Stretched H$_2$ at 2.0 Å, minimal basis. $A$ and $B$ are the two broken-symmetry UHF determinants, one the spin-swapped copy of the other; their normalized sum and difference are the singlet $E_+$ and the triplet $E_-$. I have drawn each matrix element of $H$, divided by its overlap, as a depth below the mean $\bar E=(E_++E_-)/2$, with the overlap itself as the width.

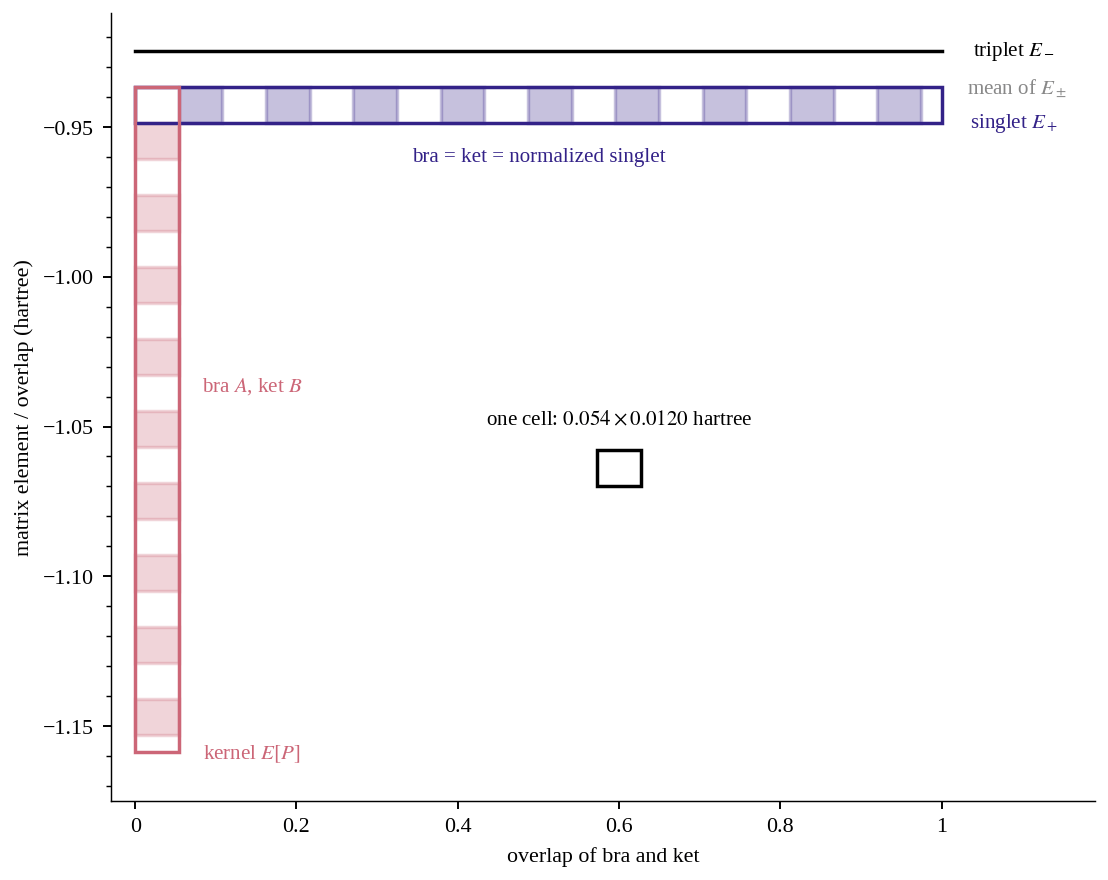

The tiling is odd. I count cells along the blue strip, starting from the shared corner, then down the red column from the same corner. The two counts agree, right down to the cut-off piece at the end. One count is a ratio of overlaps, the other a ratio of energies.

Equal counts mean equal areas. Width times depth is just the size of a matrix element of $H-\bar E$, so the figure claims

$$\langle A|H-\bar E|B\rangle=\langle +|H-\bar E|+\rangle ,$$

where $|+\rangle$ is the normalized singlet. Why should a cross element between two nearly orthogonal determinants equal a full expectation value?

Try the spin content. With overlap 0.054, each determinant has singlet weight $(1+0.054)/2=0.527$ and triplet weight $0.473$. $A$ and $B$ carry the singlet with the same sign and the triplet with opposite signs. For the overlap, that gives

$$0.527-0.473=0.054 .$$

For $H-\bar E$, the singlet sits at $-d$ and the triplet at $+d$, with $d$ half the splitting:

$$0.527\,(-d)-0.473\,(+d)=-d .$$

So that is it. The minus sign that nearly destroys the overlap meets a second minus sign in the energy, and there the two weights add up to one. The cross element keeps the whole of $d$ while its norm shrinks to 0.054. Dividing one by the other makes the column deep.

This should work backwards: the red column alone ought to give the singlet–triplet gap. Its ends read about $-0.937$ and $-1.159$, so

$$2\times0.054\times0.222\approx0.024\ \text{hartree}.$$

Check against the axis, from the black line to the lower edge of the blue strip: it fits.

The relation is exact within the space of $A$ and $B$, so the fit says nothing about how good the gap is; a larger basis would resize both strips and keep their areas equal. What it does settle is how to read the kernel $E[P]=\langle A|H|B\rangle/\langle A|B\rangle$ at the foot of the column. It lies far below the singlet without being the energy of any state, and its depth alone is no measure of coupling. Depth times width is.